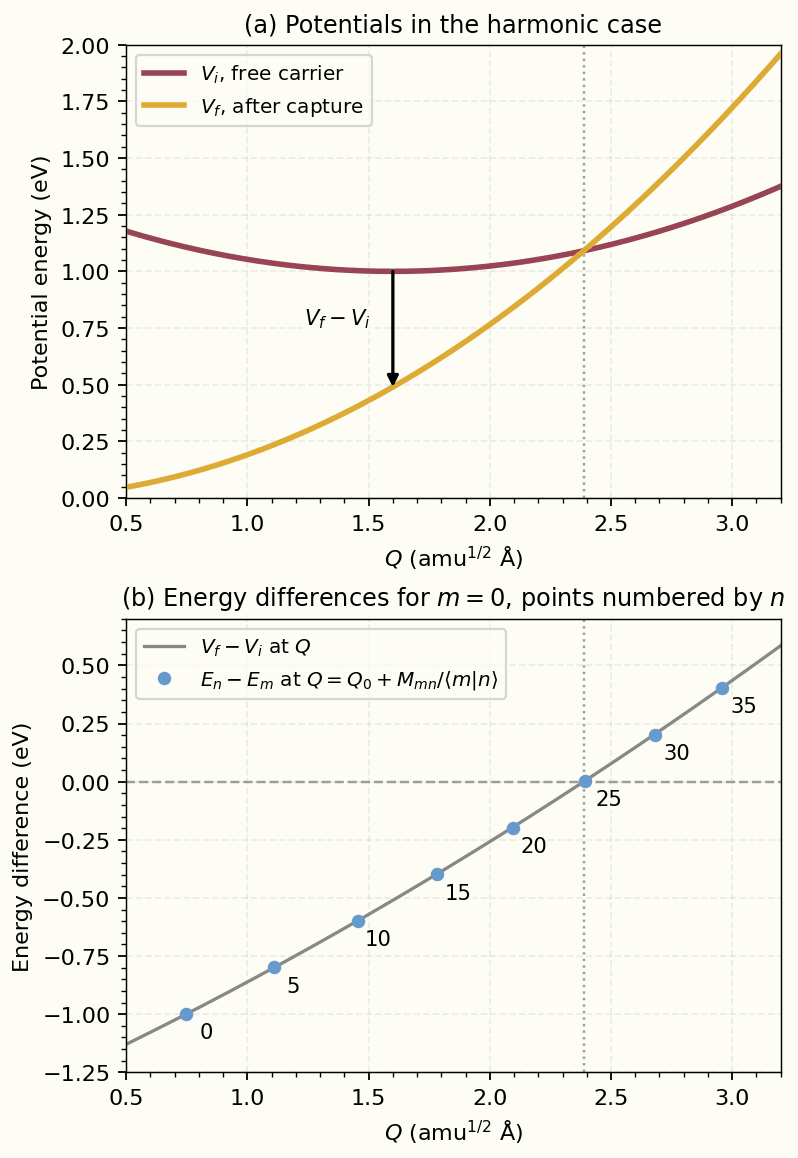

When a defect in a crystal captures a charge carrier, its atoms pass from one potential, $V_i$, to another, $V_f$. The figure treats a harmonic model with one mass-weighted coordinate $Q$ and round values suited to a deep acceptor in GaN. Let $|m\rangle$ be a vibrational state in $V_i$, with energy $E_m$, and $|n\rangle$ one in $V_f$, with energy $E_n$. The two Hamiltonians share the same kinetic energy, so only the potentials survive in their difference:

$$(E_n-E_m)\langle m|n\rangle=\langle m|V_f-V_i|n\rangle .$$

Divide by the overlap $\langle m|n\rangle$. The right side becomes an average of the gap $V_f-V_i$, weighted by the product of the two wave functions. This weight can be negative, so it is no probability, but it still defines a mean position, $Q_0+M_{mn}/\langle m|n\rangle$. Here $M_{mn}=\langle m|Q-Q_0|n\rangle$ is the matrix element that drives capture, and $Q_0$ is the minimum of $V_i$.

If the gap were exactly linear in $Q$, its average would equal its value at the mean position. The grey curve in (b) bends only gently, and the points for $m=0$ lie on it. A difference between energy levels can therefore be measured as a vertical distance between two potentials.

Use this to find a final level that $m=0$ hardly couples to. $M_{0n}$ vanishes when the mean position is $Q_0$, where the arrow in (a) is drawn. The arrow spans about 0.51 eV, so we need $E_n-E_0\approx-0.51$ eV. In (b), point 10 lies at $-0.60$ eV, and five levels raise the energy by 0.20 eV, or 0.04 eV each. The missing 0.09 eV is about two levels, which gives $n\approx12$.

Capture itself needs $E_n\approx E_m$. Find the point on the dashed line and follow the dotted line up to (a): it meets the crossing of the potentials. The horizontal distance from there to the minimum of $V_i$ is the factor that turns the overlap into the capture element.